# When transit time gives the mobility

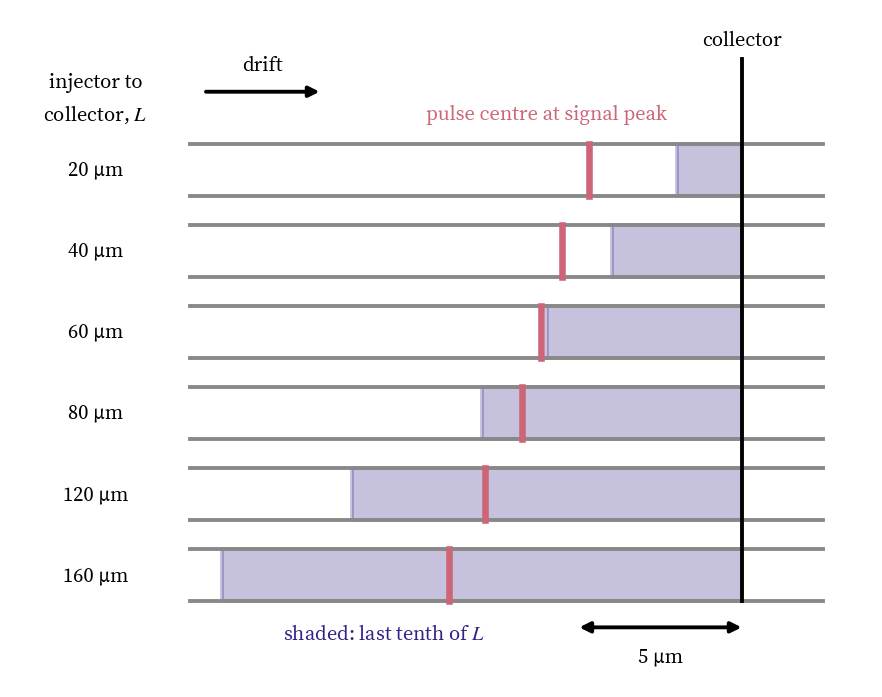

A thin sheet of minority carriers is injected into a semiconductor bar and swept towards a collector by a uniform field $F$. The collector's signal peaks at time $t_p$. If the pulse centre is at the collector at that moment, its speed is $L/t_p$ and the mobility is

$$\mu \approx \frac{L}{F\,t_p}.$$

The figure tests this formula in an ideal model: a long bar, weak injection and a collector that records the local carrier density. The mobility is close to that of silicon at room temperature, the field is 43 V/cm and the carrier lifetime $\tau$ is 0.6 µs. Each row shows only the end of the path; the injector lies beyond the left edge. The red line marks where the pulse centre really is when the signal peaks.

In every row the centre is still on its way. Call its remaining distance $\ell$. The carriers have drifted only $L-\ell$ in the time $t_p$, so the formula overestimates the mobility by the factor $1/(1-\ell/L)$. The shaded strip turns this into a test by eye. With the red line exactly on the strip's left edge, $\ell/L = 0.1$ and the mobility comes out 11 % too high. Inside the strip, the error is smaller. Go down the rows and find where the line crosses that edge: this is the shortest path on which the formula is good to about a tenth.

The line enters the strip even though it moves *away* from the collector from row to row. The formula improves because $\ell$ grows more slowly than $L$, and the reason lies in what sets the peak. As the centre approaches, the signal gains; meanwhile the pulse spreads and its carriers recombine, so the signal loses. The peak comes when gain and loss balance. For $\ell$ much smaller than $L$, with drift speed $v$ and diffusion coefficient $D$, the balance of relative rates is

$$\frac{v\,\ell}{2Dt} \approx \frac{1}{2t} + \frac{1}{\tau},$$

and with $t \approx L/v$,

$$\ell \approx \frac{D}{v} + \frac{2D}{v^2\tau}\,L .$$

Spreading contributes a fixed distance, which matters less and less on a longer path. Recombination contributes a fixed *fraction* of the path, which no lengthening removes.

Both parts can be measured on the drawing. Using the 5 µm scale, $\ell$ is about 6.8 µm in the 80 µm row and 9.0 µm in the 160 µm row. The increase is 2.2 µm over 80 µm of path, a slope of 0.0275. Continued back to $L=0$, the straight line leaves 4.6 µm, so for the longer paths

$$\frac{\ell}{L} \approx 0.0275 + \frac{4.6\ \text{µm}}{L}.$$

This gives the range for a stricter demand. Setting $\ell/L = 0.05$ yields $L \approx 200$ µm, longer than any path drawn; the mobility is then about 5 % too high. On still longer paths the error levels off near 3 %. An experimenter who needs 1 % cannot get it from this formula at this field, however long the bar.

The remedy is a stronger field. As long as the mobility does not depend on the field, $v$ is proportional to $F$, so doubling $F$ halves the spreading term and quarters the recombination term. The lasting error falls from nearly 3 % to about 0.7 %, and a 1 % measurement becomes possible on a long enough path.

For other materials and fields, the same range can be stated as two conditions: $L$ must be much longer than $D/v$, and the distance drifted in one lifetime, $v\tau$, must be much longer than $2D/v$. The first can be met by moving the collector. The second cannot.

The calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
